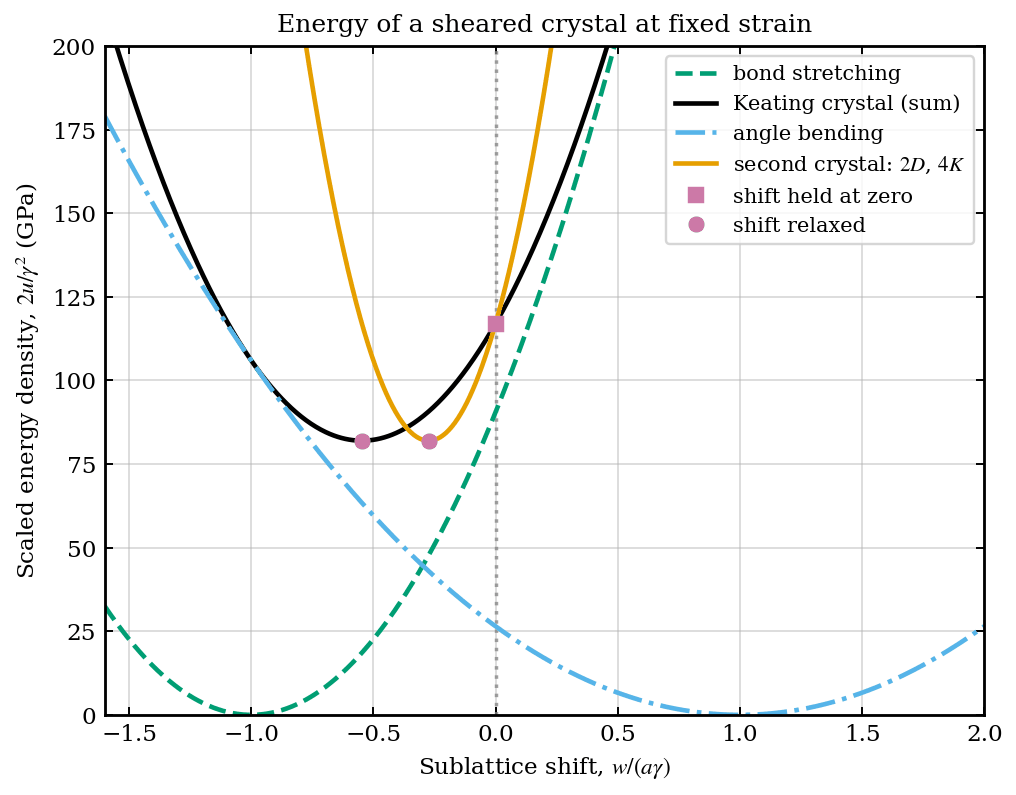

The graph shows the energy of a diamond-structure crystal under a fixed small shear, while one internal coordinate is varied. Such a crystal consists of two interpenetrating sublattices. The strain $\gamma$ fixes the shape of the unit cell, but one sublattice can still slide against the other by a distance $w$. The horizontal axis gives this slide as $w/(a\gamma)$, from −1.6 to 2, with $a$ a quarter of the cubic lattice constant. The vertical axis gives $2u/\gamma^2$ from 0 to 200 GPa, where $u$ is the energy density. In these units, a height is directly a shear stiffness.

**Two broken curves.** Both are upward parabolas that touch zero. The teal dashed one, bond stretching, is steep and has its minimum at −1, where the slide leaves all bond lengths unchanged to first order. The light blue dash-dotted one, angle bending, is shallower and has its minimum at +1. No single slide satisfies both.

**The black curve.** This is their sum, the energy in the Keating model, a classical spring model with one constant for bonds and one for angles. Here they are fitted to rounded elastic constants typical of silicon. At −1 the black curve touches the blue one, because stretching costs nothing there. Its own minimum, marked by a pink circle, lies between the two zeros, closer to the teal one.

The broken curves predict where. On the dotted vertical line at zero slide, each is one unit from its own minimum, so their heights there, about 90 and 26 GPa, compare their stiffnesses. The balance point is therefore

$$\frac{w}{a\gamma}\approx-\frac{90-26}{90+26}\approx-0.55,$$

which is where the circle sits. Directly below it, the blue curve is more than three times as high as the teal one. The softer spring holds most of the energy, as it does when two springs are joined in series.

**The pink markers.** A square marks the black curve at zero slide, at about 117 GPa. This is the stiffness if the sublattices are held in place. The circle is lower, between the 75 and 100 GPa gridlines and nearer the former. Its height is the shear modulus $C_{44}$ of the model crystal, since the atoms are free to relax in a slow deformation. The vertical drop from square to circle is the stiffness lost through relaxation.

**The orange curve.** This parabola belongs to a second crystal, constructed for comparison and not a real material. It passes through the same square, and its minimum, marked by another circle, is exactly as deep as the black one. But that minimum lies only half as far from zero, and the valley is half as wide: at the top edge of the graph, the orange branches are about 1.0 apart and the black ones about 2.0.

**What it means**

Near its minimum, each valley is described by two numbers: $D$, the coupling between strain and slide, and $K$, the stiffness against sliding. Relaxation moves the sublattice by an amount proportional to $D/K$ and lowers the shear stiffness by an amount proportional to $D^2/K$. The orange crystal has twice the $D$ and four times the $K$. The shift is halved, while the drop stays the same.

An elastic measurement records the height of the circle, not its horizontal position, so it can't distinguish the two crystals. Nor would it help to know the frozen stiffness as well, because the square is also shared. The other cubic elastic constants don't involve the slide and can be identical too.

A vibration can tell them apart. In the zone-centre optical mode, the two sublattices oscillate against each other, with $K$ as the restoring spring. For equal atomic masses, the frequency grows as $\sqrt K$, so the orange crystal vibrates at twice the frequency of the black one. Measuring the internal shift under strain would also separate them: for the same drop, half the shift requires four times the curvature.

Within the Keating model this freedom is absent, because the same two constants fix both the elasticity and $K$. For a more general interatomic potential, correct elastic constants leave the width of this valley untested.